# Where does the closed-box grid for a microdisc electrode come from?

## Question

I want to compute sweep voltammograms for the oxidation of ferrocene, $\mathrm{Fc}\to\mathrm{Fc}^+ + e^-$, at a platinum disc of radius 12.5 µm set flush in the insulating oxide of a chip. The sweep rates run from 1 mV/s to 100 V/s. On a square mesh in $r$ and $z$ the flux blows up at the rim of the disc, and the solution has no outer end.

I was given this change of coordinates:

$$r=\frac{a\cos\theta}{\cos(\pi\Gamma/2)},\qquad z=a\sin\theta\,\tan(\pi\Gamma/2).$$

It is said to fold the half-space onto a closed box, to make the steady concentration linear, $c=C\,\Gamma$, to return $i=4nFDCa$, and to remove the edge singularity of the flux

$$j=\frac{2DC}{\pi\sqrt{a^2-r^2}}.$$

How does one find such a map? And can the profile and the current be obtained without it, so that I have something to check it against?

## Answer

You can find the map by asking for a coordinate in which the steady profile is a straight line. You can also solve the diffusion problem with a layer of sinks on the disc, and the same map then drops out of the solution. Both routes follow, after the common problem.

### The problem and its conventions

The disc occupies $z=0$, $r<a$. The oxide occupies $z=0$, $r>a$, and the solution fills $z>0$. The reactant has bulk concentration $C$ and constant diffusion coefficient $D$, and it moves by diffusion alone. Anodic current is positive, and $j$ is the molar flux density into the disc, so

$$j=D\left.\frac{\partial c}{\partial z}\right|_{z=0},\qquad i=nF\int_0^a 2\pi r\,j\,dr .$$

The potential is taken positive enough that $c=0$ on the disc. The steady problem is then

- $\nabla^2c=0$ for $z>0$;
- $c=0$ on the disc;
- $\partial c/\partial z=0$ on the oxide;
- $c\to C$ far away, with $C-c$ falling as $1/\mathcal R$ and its gradient as $1/\mathcal R^2$, where $\mathcal R$ is the distance from the centre;
- $c$ is bounded at the rim, and its gradient grows there no faster than $\rho^{-1/2}$, where $\rho$ is the distance from the rim.

These conditions admit one solution. Let $w$ be the difference of two solutions and integrate $\nabla\cdot(w\nabla w)=|\nabla w|^2$ over the solution volume. The surface terms vanish on the disc, where $w=0$, and on the oxide, where $\partial w/\partial z=0$. On a far hemisphere the integrand falls as $\mathcal R^{-3}$ and the area grows as $\mathcal R^2$. On a thin tube around the rim the integrand grows at most as $\rho^{-1/2}$ and the area shrinks as $\rho$. Hence $\nabla w=0$, and $w=0$ because it vanishes on the disc.

### Route 1: look for the coordinate that makes the profile linear

**Step 1: a conformal map.** In the meridian plane take

$$r+\mathrm i z=a\cosh(\mu+\mathrm i\theta),$$

that is,

$$r=a\cosh\mu\cos\theta,\qquad z=a\sinh\mu\sin\theta .$$

The half-strip $\mu\ge0$, $0\le\theta\le\pi/2$ covers the quadrant $r\ge0$, $z\ge0$ once. Its sides have a direct meaning:

- $\mu=0$ gives $z=0$, $r=a\cos\theta$: the disc;
- $\theta=0$ gives $z=0$, $r=a\cosh\mu$: the oxide;
- $\theta=\pi/2$ gives $r=0$: the axis.

Because the map is conformal, both coordinates have the same scale factor $H$, with

$$H^2=a^2(\sinh^2\mu+\sin^2\theta).$$

**Step 2: the Laplacian.** For an axisymmetric field in such coordinates

$$\nabla^2c=\frac{1}{H^2r}\left[\frac{\partial}{\partial\mu}\left(r\frac{\partial c}{\partial\mu}\right)+\frac{\partial}{\partial\theta}\left(r\frac{\partial c}{\partial\theta}\right)\right].$$

Inserting $r=a\cosh\mu\cos\theta$ gives

$$\nabla^2c=\frac1{H^2}\left[\frac1{\cosh\mu}\frac{\partial}{\partial\mu}\left(\cosh\mu\frac{\partial c}{\partial\mu}\right)+\frac1{\cos\theta}\frac{\partial}{\partial\theta}\left(\cos\theta\frac{\partial c}{\partial\theta}\right)\right].$$

**Step 3: the steady profile.** The concentration is constant on $\mu=0$ and constant as $\mu\to\infty$, while its $\theta$-derivative must vanish on the other two sides. Try a function of $\mu$ alone. Then $\cosh\mu\;dc/d\mu$ is constant, and with $c(0)=0$

$$c=A\int_0^\mu\frac{d\mu'}{\cosh\mu'}=A\arctan(\sinh\mu).$$

The arctangent tends to $\pi/2$, so $A=2C/\pi$.

**Step 4: the grid coordinate.** Define

$$\Gamma=\frac2\pi\arctan(\sinh\mu).$$

The profile is now $c=C\,\Gamma$. Inverting the definition gives $\sinh\mu=\tan(\pi\Gamma/2)$ and $\cosh\mu=1/\cos(\pi\Gamma/2)$. Put these into the map of Step 1 and your two formulas appear. The infinite range of $\mu$ has become $0\le\Gamma\le1$, with infinity on the side $\Gamma=1$. The pair $(\mu,\theta)$ is conformal. The pair $(\Gamma,\theta)$ is that conformal grid with one coordinate stretched, so it stays orthogonal but has two different scale factors.

The gradient also meets the rim condition. Since $H^2=a^2|\sinh(\mu+\mathrm i\theta)|^2$, one has $H^2=\rho\rho'$, where $\rho=a|\cosh(\mu+\mathrm i\theta)-1|$ and $\rho'=a|\cosh(\mu+\mathrm i\theta)+1|\ge a$. Therefore

$$|\nabla c|=\frac{2C}{\pi H\cosh\mu}\le\frac{2C}{\pi\sqrt{a\rho}} .$$

Far away $\sinh\mu$ grows as $\mathcal R/a$, which gives the required decay of $C-c$ and of its gradient.

The plot below shows the steady profile $c/C=\Gamma$ against the distance from the axis at four fixed heights, for a disc of radius $a$ = 12.5 µm. At $z=0$ the concentration is zero across the disc and rises abruptly at the rim, while higher up the rise is gradual. Far from the disc the four curves draw together.

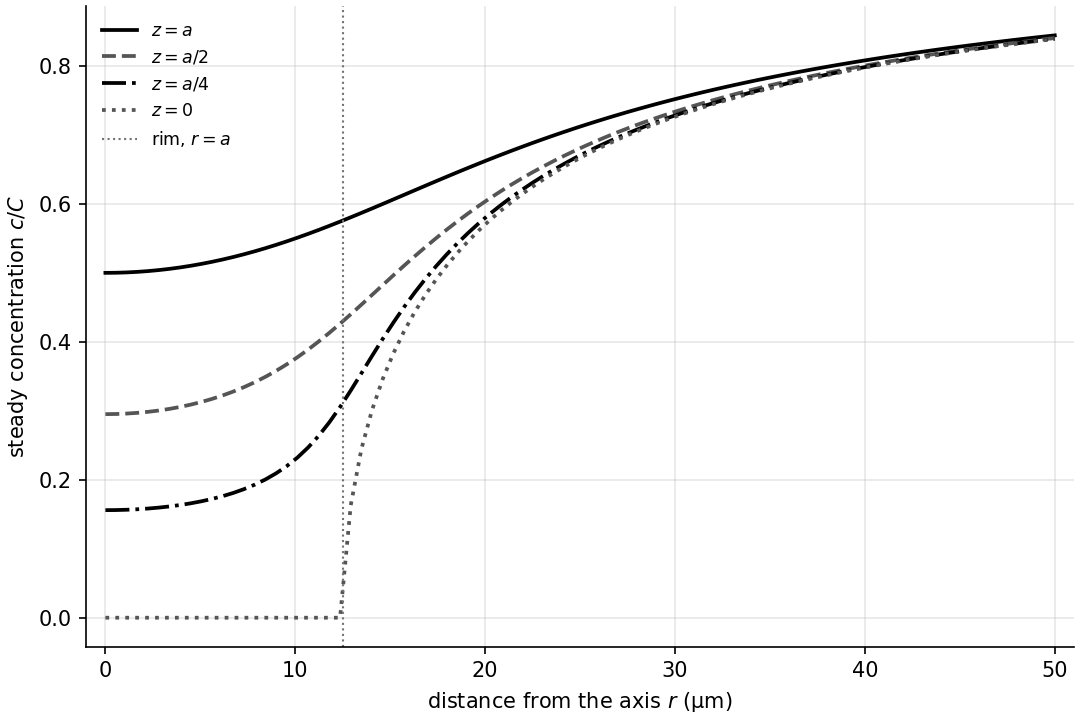

**Step 5: flux and current.** On the disc, at fixed $\theta$, the map gives $dz=\tfrac{\pi}{2}a\sin\theta\,d\Gamma$. There $a\sin\theta=\sqrt{a^2-r^2}$, so

$$j=\frac{2D}{\pi a\sin\theta}\left.\frac{\partial c}{\partial\Gamma}\right|_{\Gamma=0}=\frac{2DC}{\pi\sqrt{a^2-r^2}} .$$

The ring between $\theta$ and $\theta+d\theta$ has area $2\pi a^2\sin\theta\cos\theta\,d\theta$. Its factor $\sin\theta$ cancels the one in the denominator:

$$i=4nFDa\int_0^{\pi/2}\left.\frac{\partial c}{\partial\Gamma}\right|_{\Gamma=0}\cos\theta\,d\theta=4nFDCa .$$

This is the sense in which the singularity is removed. The flux density in real space still diverges at the rim, but the quantity you difference on the grid, $\partial c/\partial\Gamma$, equals $C$ all the way to the corner.

### Route 2: put sinks on the disc and read the map off the answer

This route starts again from the problem statement.

**Step 1: superposition.** Let $u=C-c$ be the depletion. A point sink of strength $q$ on an insulating plane draws its material from a half-space, so at distance $d$ it causes a depletion $q/(2\pi Dd)$. For a layer of sinks on the disc

$$u(\mathbf x)=\frac1{2\pi D}\int_{\rm disc}\frac{j(s)\,dA}{|\mathbf x-\mathbf s|},$$

where $s=|\mathbf s|$ is the distance from the centre. This $u$ is harmonic for $z>0$, vanishes at infinity and has no normal derivative on the oxide. What remains is to find a density $j$ that makes $u=C$ on the disc.

**Step 2: the chord argument.** Try $j=K/\sqrt{a^2-s^2}$. Take a point $P$ inside the disc and use plane polar coordinates centred on $P$. The area element is the distance from $P$ times the two polar differentials, so that distance cancels the denominator. Opposite directions join to form a full chord through $P$. Let the chord have half-length $\ell$, and measure $x$ along it from its midpoint. Then $a^2-s^2=\ell^2-x^2$, and each chord contributes

$$\int_{-\ell}^{\ell}\frac{dx}{\sqrt{\ell^2-x^2}}=\pi,$$

whatever its length. The chords through $P$ span an angle $\pi$, so the whole integral is $\pi^2$ at every $P$. Hence $u=\pi K/(2D)$ on the disc. Setting this equal to $C$ gives $K=2DC/\pi$ and

$$j=\frac{2DC}{\pi\sqrt{a^2-r^2}} .$$

**Step 3: the current.** Integrate over rings:

$$i=nF\int_0^a2\pi r\,\frac{2DC}{\pi\sqrt{a^2-r^2}}\,dr=4nFDC\Big[-\sqrt{a^2-r^2}\Big]_0^a=4nFDCa .$$

**Step 4: the profile on the axis.** At height $z$ above the centre, the substitution $t=\sqrt{a^2-s^2}$ gives

$$u(0,z)=\frac{2C}{\pi}\int_0^a\frac{s\,ds}{\sqrt{a^2-s^2}\sqrt{s^2+z^2}}=\frac{2C}{\pi}\int_0^a\frac{dt}{\sqrt{a^2+z^2-t^2}}=\frac{2C}\pi\arctan\frac az .$$

**Step 5: the profile off the axis.** A regular axisymmetric harmonic function is fixed by its axis values $f(z)$, because near the axis Laplace's equation forces

$$u=\sum_{m=0}^{\infty}\frac{(-1)^m}{(m!)^2}\left(\frac r2\right)^{2m}f^{(2m)}(z),$$

and harmonic functions that agree near the axis agree throughout $z>0$. So it is enough to find one harmonic function with the right axis values. Consider

$$u=\frac{C}{\pi}\int_{-a}^{a}\frac{dt}{\sqrt{r^2+(z+\mathrm i t)^2}},$$

with the root of positive real part. The integrand is the field of a point source whose height has been shifted by an imaginary amount, so it satisfies Laplace's equation for $z>0$. On the axis the terms at $t$ and $-t$ combine to $2z/(z^2+t^2)$, and the integral returns $(2C/\pi)\arctan(a/z)$, as required.

The integral is elementary:

$$u=\frac{2C}{\pi}\,q,\qquad q=\operatorname{Im}\,\operatorname{arsinh}\frac{z+\mathrm i a}{r}.$$

Differentiating the inverse hyperbolic sine produces the denominator $\sqrt{r^2+(z+\mathrm i a)^2}$. Its modulus is $\sqrt{\rho\rho'}$, where $\rho$ and $\rho'$ are the distances in the meridian plane from $r=a$ and $r=-a$ on $z=0$. The rim condition is therefore met.

**Step 6: the map appears.** Write $\operatorname{arsinh}[(z+\mathrm i a)/r]=p+\mathrm i q$ and separate real and imaginary parts:

$$z=r\sinh p\cos q,\qquad a=r\cosh p\sin q .$$

Name the scaled concentration $\Gamma=c/C$. Then $\Gamma=1-2q/\pi$, which means $\sin q=\cos(\pi\Gamma/2)$ and $\cos q=\sin(\pi\Gamma/2)$. The two equations become

$$r=\frac{a}{\cosh p\,\cos(\pi\Gamma/2)},\qquad z=a\tanh p\,\tan(\pi\Gamma/2).$$

Since $p\ge0$, an angle $\theta$ between 0 and $\pi/2$ can be defined by $\cos\theta=1/\cosh p$, and then $\sin\theta=\tanh p$. This is your map, and $c=C\,\Gamma$ holds by the definition of $\Gamma$.

### Using the box for your sweeps

Insert $\Gamma$ into the Laplacian of Route 1. Since $\cosh\mu\,\partial/\partial\mu=(2/\pi)\,\partial/\partial\Gamma$, the time-dependent diffusion equation is

$$\frac{\partial c}{\partial t}=\frac{D}{a^2\left[\sin^2\theta+\tan^2(\pi\Gamma/2)\right]}\left[\frac{4}{\pi^2}\cos^2\!\left(\frac{\pi\Gamma}{2}\right)\frac{\partial^2c}{\partial\Gamma^2}+\frac{\partial^2c}{\partial\theta^2}-\tan\theta\,\frac{\partial c}{\partial\theta}\right].$$

The boundary conditions are $c=C$ at $\Gamma=1$, $\partial c/\partial\theta=0$ at $\theta=0$ and $\theta=\pi/2$, and the electrode condition at $\Gamma=0$. On the axis replace $-\tan\theta\,\partial c/\partial\theta$ by its limit $\partial^2c/\partial\theta^2$.

For a sweep rate $v$, measure time in units of $RT/(Fv)$, the time in which the potential moves by $RT/F$. The time derivative then carries the coefficient

$$\sigma=\frac{Fva^2}{RTD}=\frac{a^2}{\delta^2},\qquad \delta=\sqrt{\frac{DRT}{Fv}} .$$

At fixed $\Gamma<1$, letting $\sigma\to0$ leaves the steady equation. On the axis the height $z=\delta$ sits at $\Gamma_\delta=(2/\pi)\arctan(\delta/a)$.

For numbers take 298 K, $C$ = 1 mol/m³, $n=1$ and an assumed diffusion coefficient of 2 × 10⁻⁹ m²/s. The model's steady current is 9.65 nA. The two ends of your range give

| Sweep rate | $\sigma$ | $\delta$ (µm) | $\Gamma_\delta$ |
|---|---|---|---|
| 1 mV/s | 0.00304 | 227 | 0.965 |
| 100 V/s | 304 | 0.717 | 0.0365 |

At the slow end $\delta$ exceeds the radius, and at the fast end it is smaller than the radius. The same box serves both, since the map does not contain $v$. With equal spacing in $\Gamma$ over the whole box, ten intervals between the disc and $z=\delta$ on the axis require 274 intervals across the box at 100 V/s, against 10.4 at 1 mV/s.

Equal steps in $\theta$ crowd towards the rim without further effort. With 50 intervals the first node on the disc lies $a[1-\cos(\pi/2M)]$ = 6.17 nm from the edge, where equal steps in $r$ would put it at 250 nm. For large $M$ the first distance falls as $1/M^2$ and the second as $1/M$.

As a first check of your program, hold $c=0$ on the disc and let it run to the steady state. It should return $\partial c/\partial\Gamma=C$ at every node of the disc. Half of the current should come from $\theta<\pi/6$, the ring outside $r=\sqrt3\,a/2$, because $\int_0^{\pi/6}\cos\theta\,d\theta=\tfrac12$.

### What each route assumes

**Both routes** assume a steady state, constant $D$, no migration, convection or reaction in solution, a flat and insulating surround of infinite extent, a flush circular disc, and $c=0$ over the whole disc. They also share the uniqueness argument, with its conditions at the rim and at infinity.

**Route 1** assumes a coordinate system in which the disc and the oxide are coordinate surfaces and the Laplacian allows a solution in $\mu$ alone. The trial profile is justified afterwards, by meeting every condition of the problem. The flux and the current follow from the map.

**Route 2** assumes linear superposition, the field of a point sink on an insulating plane, and a trial density that the chord argument then confirms. For the full profile it also uses the fact that axis values determine an axisymmetric harmonic function. The flux and the current come before any map, and the map follows from the profile. That makes Steps 2 to 5 of this route the check you asked for: Steps 2 and 3 for the flux and the current, Steps 4 and 5 for the profile.